## Office hours: how the isosteric heat depends on coverage

**Student:** My notes say that for a Fowler–Guggenheim layer the isosteric heat is $q(\theta)=q(0)-zw\theta$. I don't trust it. If every neighbour pair has energy $w$, shouldn't there be a factor of one half? And what does the minus sign mean when water molecules attract each other?

**Lecturer:** Both questions are settled by the derivation. Here are the premises, with a hydroxylated alumina surface as the model system.

1. The surface has $M$ equivalent sites, each with $z$ neighbouring sites and without edges. A site holds at most one water molecule. With $N$ molecules adsorbed, the coverage is $\theta=N/M$. The solid is inert, and the volume of the layer is set to zero.
2. The lowest state of an isolated adsorbed molecule lies $\varepsilon$ below the lowest state of a gas molecule. Its motion on the site has a partition function $j_a(T)$, counted from that lowest state and independent of coverage.
3. Two molecules on neighbouring sites add an energy $w$, independent of temperature and coverage. The convention is $w>0$ for repulsion and $w<0$ for attraction, so the hydrogen bonds between adsorbed molecules give $w<0$.
4. The lateral energy of each arrangement is replaced by its average over all arrangements of $N$ molecules on $M$ sites, taken with equal weights.
5. The gas is ideal and nondegenerate, with an internal partition function $j_g(T)$ per molecule. It is in equilibrium with the layer.
6. The layer is uniform, and $M$ and $N$ are large.

All energies and heats are per molecule, and $k$ is Boltzmann's constant.

**Student:** I object to premise 4 already. Attracting molecules would cluster.

**Lecturer:** In this model they don't. Premise 4 gives every arrangement the same energy, hence the same statistical weight, so the occupied sites are random. The linear law we are after is a consequence of that premise, among others.

### The lateral energy

**Student:** Then find the average energy. No hand-waving about pairs.

**Lecturer:** There are $zM/2$ pairs of neighbouring sites, because counting $z$ neighbours for each of $M$ sites counts each pair twice. Choose one such pair. If both its sites are occupied, the other $N-2$ molecules are spread over $M-2$ sites. The probability of this is therefore

$$
\frac{\binom{M-2}{N-2}}{\binom{M}{N}}=\frac{N(N-1)}{M(M-1)} .
$$

Multiplying by the number of pairs and by $w$ gives the lateral energy

$$
E_{\text{lat}}(N)=\frac{zM}{2}\,w\,\frac{N(N-1)}{M(M-1)}=\frac{zw\,N(N-1)}{2(M-1)} .
$$

**Student:** There is my one half!

**Lecturer:** Yes, in the energy of the whole layer. Now add one molecule:

$$
E_{\text{lat}}(N+1)-E_{\text{lat}}(N)=\frac{zw}{2(M-1)}\left[(N+1)N-N(N-1)\right]=\frac{zwN}{M-1}\;\longrightarrow\; zw\theta .
$$

The bracket equals $2N$, which cancels the one half. In words, the newcomer finds $z\theta$ occupied neighbour sites on average, and it forms a complete pair with each of them.

### The chemical potential of the layer

**Student:** But the pressure depends on entropy too.

**Lecturer:** So we need the partition function. There are $\binom{M}{N}$ arrangements, all with the same energy, which gives

$$
Q(N)=\binom{M}{N}\left(j_a\,e^{\varepsilon/kT}\right)^{N}e^{-E_{\text{lat}}(N)/kT}.
$$

With the free energy $F=-kT\ln Q$, the chemical potential is the change of $F$ when one molecule is added at fixed $T$ and $M$. The ratio of the binomial coefficients is

$$
\frac{\binom{M}{N+1}}{\binom{M}{N}}=\frac{M-N}{N+1}\;\longrightarrow\;\frac{1-\theta}{\theta}.
$$

Hence

$$
\mu_a=F(N+1)-F(N)=kT\ln\frac{\theta}{1-\theta}-kT\ln j_a-\varepsilon+zw\theta .
$$

The first term comes from the number of arrangements, the second from motion on the site, and the last two from the energies.

### The isotherm

**Student:** Now the gas.

**Lecturer:** For $N_g$ molecules in a volume $V$ the partition function is $(Vj_g/\Lambda^3)^{N_g}/N_g!$, with $\Lambda=h/\sqrt{2\pi mkT}$, where $h$ is Planck's constant and $m$ the molecular mass. Adding one molecule multiplies it by $Vj_g/[\Lambda^3(N_g+1)]$. For large $N_g$, and with $pV=N_gkT$, this gives

$$
\mu_g=kT\ln\frac{p\Lambda^3}{kT\,j_g}.
$$

Equilibrium requires $\mu_g=\mu_a$. Dividing by $kT$ and solving for the pressure gives the Fowler–Guggenheim isotherm in logarithmic form:

$$
\ln p=\ln\frac{\theta}{1-\theta}+\ln A(T)+\frac{-\varepsilon+zw\theta}{kT},
\qquad A(T)=\frac{kT\,j_g}{\Lambda^3 j_a}.
$$

Here $A$ has the dimension of pressure. Both $p$ and $A$ are understood as divided by the same fixed unit of pressure inside the logarithms.

### The heat

**Student:** You have a pressure, and I asked about a heat. Why should a slope of $\ln p$ be one?

**Lecturer:** The isosteric heat is defined by

$$
q(\theta)=kT^2\left(\frac{\partial\ln p}{\partial T}\right)_{\theta}.
$$

To see what it means, follow equilibrium along a path of constant coverage, with $M$ and $N$ fixed. Write $u_a$ for the change in the layer's energy when one molecule is added at fixed $T$ and $M$, and $h_g$ for the enthalpy per gas molecule. The Gibbs–Helmholtz relations are

$$
\left(\frac{\partial(\mu_a/T)}{\partial T}\right)_{\theta}=-\frac{u_a}{T^2},\qquad
\left(\frac{\partial(\mu_g/T)}{\partial T}\right)_{p}=-\frac{h_g}{T^2}.
$$

For the ideal gas, $\mu_g/T$ also changes by $k\,d\ln p$ when the pressure changes at fixed temperature. Since $\mu_a/T=\mu_g/T$ all along the path, their derivatives agree:

$$
-\frac{u_a}{T^2}=-\frac{h_g}{T^2}+k\left(\frac{\partial\ln p}{\partial T}\right)_{\theta}
\quad\Longrightarrow\quad q=h_g-u_a .
$$

When one molecule passes from gas to layer at constant $T$ and $p$, the enthalpy of the system changes by $u_a-h_g$. The heat released is therefore $h_g-u_a$, which is $q$.

**Student:** Fine. Differentiate the isotherm, then. Doesn't $\ln[\theta/(1-\theta)]$ spoil a straight line?

**Lecturer:** The derivative is taken at fixed $\theta$, so that term contributes zero. For the energy term,

$$
kT^2\frac{\partial}{\partial T}\left(\frac{-\varepsilon+zw\theta}{kT}\right)_{\theta}
=-(-\varepsilon+zw\theta)=\varepsilon-zw\theta .
$$

For the prefactor, $\Lambda^{-3}$ varies as $T^{3/2}$, so $kT/\Lambda^3$ varies as $T^{5/2}$. Define the mean internal energies $e_g=kT^2\,d\ln j_g/dT$ and $e_a=kT^2\,d\ln j_a/dT$. Then

$$
kT^2\frac{d\ln A}{dT}=\frac52kT+e_g-e_a .
$$

Adding the two contributions gives

$$
q(\theta)=\varepsilon+\frac52kT+e_g-e_a-zw\theta .
$$

The terms without $\theta$ are the limit of $q$ at vanishing coverage, which we call $q(0)$. It may depend on temperature. Therefore

$$
\boxed{\,q(\theta)=q(0)-zw\theta,\qquad \left(\frac{\partial q}{\partial\theta}\right)_T=-zw\,}
$$

**Student:** So for attracting water the heat goes up with coverage?

**Lecturer:** Yes. With $w<0$ the slope $-zw$ is positive. Each newcomer releases the heat of binding to its site and, on average, the energy of $z\theta$ attractive pairs. For repulsion the slope is negative.

### What the slope measures

**Student:** My notes also say that the slope measures the "total lateral interaction". Total for what?

**Lecturer:** The negative of the slope is $zw$, the interaction energy of one molecule with a completely occupied shell of neighbours. The lateral energy of the full layer, shared among its molecules, is $zw/2$, because each pair belongs to two molecules. You can see the same factor in the mean heat released while the layer fills from zero to $\theta$ at constant temperature:

$$
\bar q(\theta)=\frac1\theta\int_0^\theta q(\theta')\,d\theta'=q(0)-\frac{zw\theta}{2}.
$$

So your one half belongs to the mean heat, and the isosteric heat has none. The slope gives the product $zw$. To obtain $w$ you must know $z$ separately.

**Student:** Why insist that $w$ be independent of temperature? The isotherm looks the same if it isn't.

**Lecturer:** The isotherm does, but its temperature derivative doesn't. If $w$ is an effective free energy $w(T)$, the lateral term gives

$$
kT^2\frac{\partial}{\partial T}\left(\frac{z\,w(T)\,\theta}{kT}\right)_\theta
=-z\theta\left(w-T\frac{dw}{dT}\right).
$$

The slope is then $-z(w-T\,dw/dT)$. It measures the energy part of the interaction, while the shape of the isotherm at one temperature contains $w$ itself. Under premise 3 the two coincide.

**Student:** One last objection. With enough attraction the layer should split into dense and dilute patches. Then premise 6 is gone.

**Lecturer:** Let's find a condition that prevents it. The free energy per site, $f(\theta)$, satisfies $f'(\theta)=\mu_a$. If $f$ is strictly convex, splitting a uniform layer into parts of different coverage raises the free energy. It is strictly convex if

$$
\left(\frac{\partial\mu_a}{\partial\theta}\right)_T=\frac{kT}{\theta(1-\theta)}+zw>0 .
$$

The product $\theta(1-\theta)$ is largest at $\theta=1/2$, where it equals $1/4$. The first term is therefore at least $4kT$, and the layer is uniform at every coverage if $-zw<4kT$.

### Obtaining the slope from pressures

**Student:** Suppose I have pressures at two temperatures, $T_1<T_2$, and not a derivative. Is the slope lost?

**Lecturer:** No. Take the isotherm at two coverages, $\theta_a<\theta_b$, and form the ratio

$$
\rho=\frac{p(T_2,\theta_b)/p(T_1,\theta_b)}{p(T_2,\theta_a)/p(T_1,\theta_a)} .
$$

At each coverage the term $\ln[\theta/(1-\theta)]$ cancels between the temperatures. The terms with $A(T)$ and $\varepsilon$ are the same for both coverages, so they cancel as well. What remains is

$$
\ln\rho=-\frac{zw(\theta_b-\theta_a)}{k}\left(\frac1{T_1}-\frac1{T_2}\right).
$$

For attraction $\ln\rho$ is positive: warming raises the equilibrium pressure by a larger factor at the higher coverage.

### Numbers for the water layer

**Student:** Put numbers in.

**Lecturer:** For the model surface take an assumed number of neighbours $z=$ 4, an assumed pair energy $w=$ −20 meV and an assumed zero-coverage heat $q(0)=$ 600 meV at $T_1=$ 300 K. The second temperature is $T_2=$ 320 K, and the coverages are $\theta_a=$ 0.25 and $\theta_b=$ 0.75.

First check uniformity. The attraction $-zw$ is 80 meV, and $4kT_1$ is 103 meV. The condition holds at $T_1$, and so also at the higher temperature $T_2$.

The isosteric heats at $T_1$ are

- $q(\theta_a)=$ 620 meV,
- $q(\theta_b)=$ 660 meV.

Their difference divided by $\theta_b-\theta_a$ is 80 meV, which is $-zw$. The mean heat for filling the layer from zero to $\theta_b$ is 630 meV, with half the lateral contribution found in $q(\theta_b)$. For the two temperatures, the pressure ratio is $\rho=$ 1.102.

Averaging the isosteric heat over the filling of the layer from zero to $\theta$ halves the lateral term; the plot shows both heats against coverage for $z=$ 4, $w=$ −20 meV and $q(0)=$ 600 meV at $T_1=$ 300 K. The two lines start together at $q(0)$ and rise with coverage, the mean heat with half the slope of the isosteric heat.

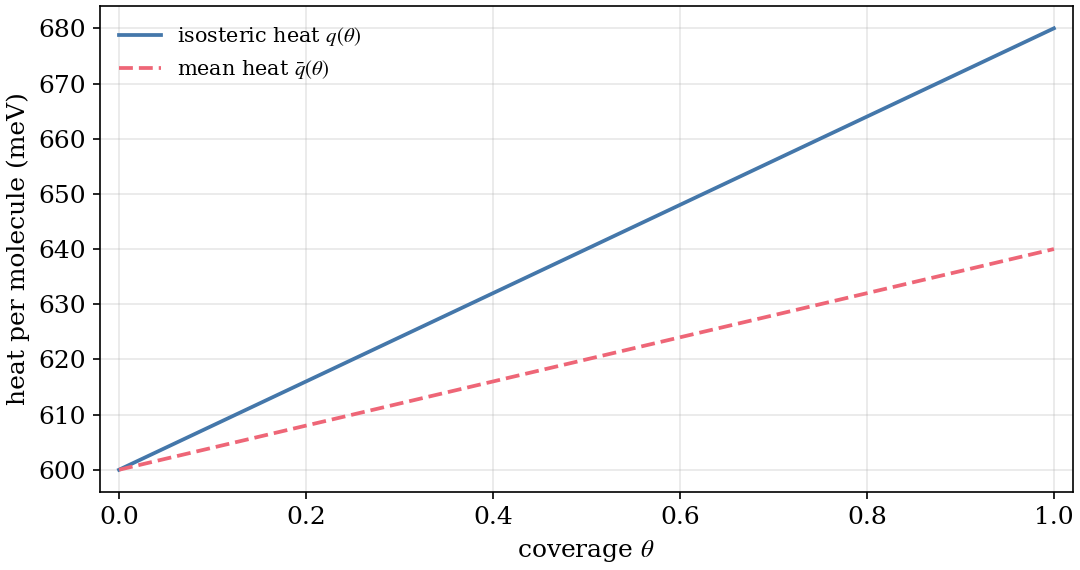

**Student:** So the heat rises because $w$ is negative, and the one half is absent because I add one molecule to a layer that is already there.

**Lecturer:** And the slope of that rise is $-zw$. These values belong to the model with its assumed parameters.